# Temperature coefficient of a thick metal film from one basis function

I want the smallest model in which a film with partly diffuse faces keeps the bulk slope of resistivity against temperature and has the temperature coefficient

$$\alpha_{\rm film}=\frac{\alpha_{\rm bulk}}{1+s},\qquad s=\frac{3\lambda(1-p)}{8d}. \tag{1}$$

Here $d$ is the thickness, $\lambda$ the bulk mean free path and $p$ the specular fraction at the faces. I write $\rho_0$ for the bulk resistivity and $\rho$ for the in-plane resistivity of the film. Both coefficients are logarithmic derivatives taken at the same temperature $T$:

$$\alpha_{\rm bulk}=\frac{1}{\rho_0}\frac{d\rho_0}{dT},\qquad \alpha_{\rm film}=\frac{1}{\rho}\frac{d\rho}{dT}.$$

I first solve a model with a single amplitude, in which (1) is an identity. Then I solve the kinetic equation in full and compare the two order by order in $s$.

## Premises

1. The carriers form a degenerate free-electron gas of density $n$, mass $m$, charge $-e$ and Fermi speed $v$. They move semiclassically, the response is linear in the field, and the current is evaluated on the Fermi sphere.
2. Bulk scattering is described by one relaxation time $\tau(T)$, the same in the film as in the bulk, and $\lambda=v\tau$.
3. The film fills $0<z<d$ and is unbounded in $x$ and $y$. Each face reflects a fraction $p$ of the electrons specularly and the rest diffusely, with $0\le p<1$ independent of angle.
4. The quantities $n$, $p$ and $d$ do not depend on temperature.

The Drude resistivity is $\rho_0=m/(ne^2\tau)$, and $mv=\hbar(3\pi^2n)^{1/3}$. The relaxation time therefore cancels from the product

$$\Gamma\equiv\rho_0\lambda=\frac{\hbar\,(3\pi^2 n)^{1/3}}{ne^2}, \tag{2}$$

which is independent of temperature by premise 4. I measure thickness by $\kappa=d/\lambda$, so that $s=3(1-p)/(8\kappa)$. Since $\kappa=\rho_0d/\Gamma$, it changes with temperature in proportion to $\rho_0$.

## The momentum balance

I apply a field $E$ along $x$. With $f_0(\varepsilon)$ the equilibrium distribution at energy $\varepsilon$, the linearised Boltzmann equation for the deviation $\delta f$ is

$$v_z\frac{\partial\,\delta f}{\partial z}+\frac{\delta f}{\tau}=eEv_x\frac{\partial f_0}{\partial\varepsilon}.$$

I factor out the bulk solution by writing $\delta f=eE\tau v_x(\partial f_0/\partial\varepsilon)\,\psi(z,\mu)$, with $\mu=v_z/v$. This leaves

$$\lambda\mu\,\frac{\partial\psi}{\partial z}+\psi=1, \tag{3}$$

and the bulk corresponds to $\psi=1$.

The deviation is odd in $v_x$, so it brings no net particle flux to a face, and the diffusely scattered electrons leave in equilibrium. At the lower face this means $\psi(0,\mu)=p\,\psi(0,-\mu)$ for $\mu>0$. The two faces are alike, so $\psi(z,-\mu)=\psi(d-z,\mu)$. I can therefore work with $0<\mu\le1$ and the wall condition

$$\psi(0,\mu)=p\,\psi(d,\mu). \tag{4}$$

The current weights each direction by $v_x^2$, whose average over the azimuth is $v^2(1-\mu^2)/2$. The normalised weight and its first moment are

$$w(\mu)=\tfrac32(1-\mu^2),\qquad \int_0^1 w\,d\mu=1,\qquad \int_0^1\mu\,w\,d\mu=\tfrac38. \tag{5}$$

The conductivity of the film relative to the bulk is then

$$F\equiv\frac{\rho_0}{\rho}=\frac1d\int_0^d dz\int_0^1 w\,\psi\,d\mu .$$

Now I average (3) over the thickness and over $\mu$ with the weight $w$. The derivative term integrates to $\psi(d,\mu)-\psi(0,\mu)$, which equals $(1-p)\,\psi(d,\mu)$ by (4). The result is

$$F+\frac{1-p}{\kappa}\int_0^1\mu\,w\,\psi(d,\mu)\,d\mu=1. \tag{6}$$

This is the balance of momentum along $x$. The right side is the momentum supplied by the field, the first term is the loss to bulk scattering, and the second is the loss at the faces.

## The model: one amplitude

I keep one basis function, the rigidly displaced Fermi sphere, so that $\psi=c$ at every depth and in every direction. I define the model by requiring this trial function to satisfy the balance (6) in place of the pointwise equations (3) and (4). The faces act through the loss term of (6).

With $F=c$ and the first moment from (5), the balance becomes one linear equation:

$$c+\frac{3(1-p)}{8\kappa}\,c=1,\qquad c=\frac{1}{1+s}. \tag{7}$$

The factor $3/8$ is the current-weighted mean of $|v_z|/v$, so the model has no adjustable coefficient. Its drift relaxes with the time $c\tau$, and (7) says that two rates add:

$$\frac{1}{c\tau}=\frac1\tau+\frac{3(1-p)\,v}{8d}.$$

The second rate does not contain $\tau$. Multiplying by $m/(ne^2)$, I get

$$\rho=\rho_0(1+s)=\rho_0(T)+\rho_s,\qquad \rho_s=\frac{3(1-p)\,\Gamma}{8d}. \tag{8}$$

Every factor in $\rho_s$ is independent of temperature. The curve $\rho(T)$ is thus the bulk curve shifted upward by a constant, whatever the form of $\tau(T)$. Differentiating, and then dividing by $\rho$, gives

$$\frac{d\rho}{dT}=\frac{d\rho_0}{dT},\qquad \alpha_{\rm film}=\frac{\rho_0}{\rho}\,\alpha_{\rm bulk}=\frac{\alpha_{\rm bulk}}{1+s}. \tag{9}$$

This is (1), and within the model it holds at every thickness. The coefficient is reduced because the same slope is divided by a larger resistivity. An equivalent form is $\rho\,\alpha_{\rm film}=\rho_0\,\alpha_{\rm bulk}$.

## Numbers for a model aluminium film

I take $d$ = 80 nm, $p$ = 0.3 and $T$ = 300 K. To represent Al I assume a density $n$ = 1.8 × 10²³ cm⁻³ and a mean free path $\lambda$ = 15 nm at this temperature. For the temperature dependence I assume the Bloch–Grüneisen law with no residual term,

$$\rho_0\propto T^5J(\Theta/T),\qquad J(y)=\int_0^y\frac{x^5\,dx}{4\sinh^2(x/2)}.$$

I set $\Theta$ equal to the compiled Debye temperature of Al, 428 K (listed by Wikipedia). The numbers below rest on these assumptions and belong to the model film. The logarithmic derivative of the law is

$$\alpha_{\rm bulk}=\frac1T\left[5-\frac{y^6}{4\sinh^2(y/2)\,J(y)}\right],\qquad y=\frac{\Theta}{T}. \tag{10}$$

Equation (2) gives $\Gamma$ = 399 Ω nm², and hence $\rho_0$ = 26.58 Ω nm, where 1 Ω nm = 1 nΩ m. The film has $\kappa$ = 5.33 and $s$ = 0.0492, so the surface term is $\rho_s$ = 1.308 Ω nm.

Film and bulk share the slope 0.1079 Ω nm/K. Their temperature coefficients stand in the ratio $1/(1+s)$ = 0.9531. At this temperature and on either side of it I find:

| $T$ (K) | $\lambda$ (nm) | $\rho_0$ (Ω nm) | $\rho$ (Ω nm) | $\alpha_{\rm bulk}$ (ppm/K) | $\alpha_{\rm film}$ (ppm/K) |
|---|---|---|---|---|---|
| 250 | 18.9 | 21.12 | 22.43 | 5233 | 4927 |
| 300 | 15.0 | 26.58 | 27.89 | 4059 | 3868 |
| 350 | 12.5 | 31.92 | 33.23 | 3318 | 3188 |

The two resistivity columns differ by the same $\rho_s$ in each row. The ratio $s=\rho_s/\rho_0$ falls on heating, so the two coefficients approach each other in ratio.

Equation (8) also shows what premise 4 does. If I drop that premise, the slope acquires an extra term:

$$\frac{d\rho}{dT}=\frac{d\rho_0}{dT}+\rho_s\,\frac{d}{dT}\ln\frac{\Gamma(1-p)}{d}.$$

For a film expanding freely and isotropically at fixed electron number and fixed $p$, a length $L$ sets $n\propto L^{-3}$, $\Gamma\propto L^2$ and $d\propto L$. Then $\rho_s\propto L$, and a linear expansion coefficient $\beta$ gives $\alpha_{\rm film}=(\alpha_{\rm bulk}+\beta s)/(1+s)$. I use the compiled value for Al, $\beta$ = 23.1 ppm/K (Kaye and Laby Online, NPL), take it as constant near 300 K, and keep $\alpha_{\rm bulk}$ at its tabulated value. The film coefficient then rises by the fraction $\beta s/\alpha_{\rm bulk}$ = 0.028 %. From here on I restore premise 4.

## The general solution

Without the restriction to one basis function, (3) is solved by $1$ plus a multiple of $\exp(-z/\lambda\mu)$. The wall condition (4) fixes the multiple. With $\eta=\exp(-\kappa/\mu)$,

$$\psi(z,\mu)=1-\frac{(1-p)\exp(-z/\lambda\mu)}{1-p\eta},\qquad \psi(d,\mu)=1-\frac{(1-p)\,\eta}{1-p\eta}. \tag{11}$$

Inserting $\psi(d,\mu)$ into the balance (6) gives the Fuchs–Sondheimer conductivity, which I write as

$$F=1-s+R,\qquad R=\frac{(1-p)^2}{\kappa}\int_0^1\frac{\mu\,w\,\eta}{1-p\eta}\,d\mu. \tag{12}$$

For the temperature derivative I need $F'=dF/d\kappa$. Using $\kappa\,ds/d\kappa=-s$ and $\partial\eta/\partial\kappa=-\eta/\mu$, I obtain

$$\kappa F'=s-R-Q,\qquad Q=(1-p)^2\int_0^1\frac{w\,\eta}{(1-p\eta)^2}\,d\mu.$$

Since $\eta\le\exp(-\kappa)$ and $1-p\eta\ge1-p$, the moments (5) bound both integrals:

$$0\le R\le s\exp(-\kappa),\qquad 0\le Q\le\exp(-\kappa). \tag{13}$$

Now $\rho=\rho_0/F(\kappa)$ with $\kappa\propto\rho_0$, so $d\rho/d\rho_0=(F-\kappa F')/F^2$. The ratio of slopes $S$ and the ratio of coefficients $A$ are therefore

$$S\equiv\frac{d\rho/dT}{d\rho_0/dT}=\frac{1-2s+2R+Q}{(1-s+R)^2},\qquad A\equiv\frac{\alpha_{\rm film}}{\alpha_{\rm bulk}}=FS. \tag{14}$$

These hold at every thickness under premises 1 to 4. The model's counterparts are $S=1$ and $A=1/(1+s)$.

## Comparing the two

For $\kappa\to\infty$ at fixed $p$, the bounds (13) make $R$ and $Q$ vanish faster than any power of $s$. Up to these exponentially small terms, (14) becomes

$$S\simeq1-\frac{s^2}{(1-s)^2},\qquad A\simeq\frac{1-2s}{1-s}=\frac{1}{1+s}-\frac{2s^2}{1-s^2}. \tag{15}$$

The slope has no term of first order in $s$. The coefficient ratio begins as $1-s$ in both treatments, and the two part at second order.

I can trace the difference to the wall term of (6). In the model, electrons reach a face with the mean amplitude $c=1/(1+s)$. By (11), electrons that have crossed a thick film arrive with the bulk amplitude $1$, up to an exponentially small term. The conductivity deficit $1-F$ is accordingly $s/(1+s)$ in the model and $s$ in the general thick-film solution.

The general excess resistivity is then $\rho-\rho_0\simeq\rho_s/(1-s)$. It decreases on heating because $s$ does, and this decrease is the $s^2$ term of $S$. With the whole of (12), the excess is 1.393, 1.375 and 1.364 Ω nm at 250, 300 and 350 K. The model has the constant 1.308 Ω nm.

For the 80 nm film at 300 K, the integrals are $R$ = 1.57 × 10⁻⁵ and $Q$ = 1.03 × 10⁻⁴, and the two treatments give:

| Quantity | One amplitude | General solution |
|---|---|---|
| $\rho$ (Ω nm) | 27.89 | 27.95 |
| $d\rho/dT$ (Ω nm/K) | 0.1079 | 0.1076 |
| $S$ | 1 | 0.9974 |
| $A$ | 0.9531 | 0.9484 |
| $\alpha_{\rm film}$ (ppm/K) | 3868 | 3849 |

The general slope lies 0.26 % below the bulk slope, and the model's coefficient lies 0.50 % above the general one. The reduction $1-A$ is more sensitive than $A$ itself, because it is of first order in $s$. It is 4.69 % in the model and 5.16 % in general. The ratio of these two reductions is 1.101, against the thick-film form $(1+s)/(1-s)$ = 1.104 that follows from (15).

To follow the approach to the thick limit, I vary $d$ at fixed $\lambda$ and $p$ and evaluate (14). The last column is the gap $\Delta=1/(1+s)-A$ divided by its leading term $2s^2$.

| $d$ (nm) | $s$ | $S$ | $A$ | $1/(1+s)$ | $\Delta/(2s^2)$ |
|---|---|---|---|---|---|
| 20 | 0.197 | 0.9921 | 0.8102 | 0.8355 | 0.327 |
| 40 | 0.0984 | 0.9927 | 0.8959 | 0.9104 | 0.745 |
| 80 | 0.0492 | 0.9974 | 0.9484 | 0.9531 | 0.976 |
| 160 | 0.0246 | 0.9994 | 0.9748 | 0.9760 | 1.000 |
| 320 | 0.0123 | 0.9998 | 0.9875 | 0.9878 | 1.000 |

The last column tends to 1, as (15) requires, so in a thick film each doubling of $d$ divides the gap by about four.

The general slope ratio $S$ stays close to the model's value 1 across the figure, while the coefficient ratio $A$ falls steadily as the film gets thinner. Both are plotted from (14) against $d$, at fixed $\lambda$ = 15 nm and $p$ = 0.3. The model's $1/(1+s)$ lies above the general $A$ and approaches it as $d$ grows; the thick-film form (15) lies below it and joins it once $d$ exceeds a few mean free paths.

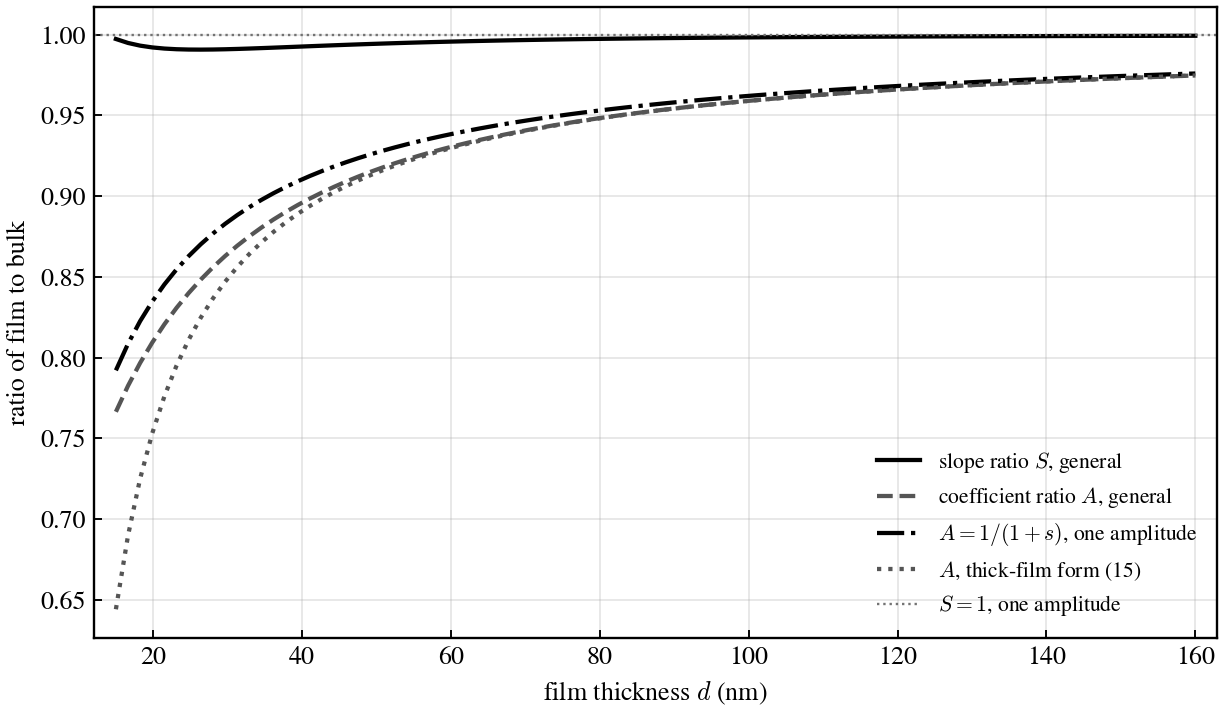

With $\rho_0\lambda$, $p$ and $d$ independent of temperature, the bulk slope and equation (1) are thus identities of the one-amplitude model. For the full kinetic equation under premises 1 to 4 they hold through first order in $\lambda/d$ when $d\gg\lambda$. The leading corrections are $-s^2$ in the ratio of slopes and $-2s^2$ in the ratio of temperature coefficients.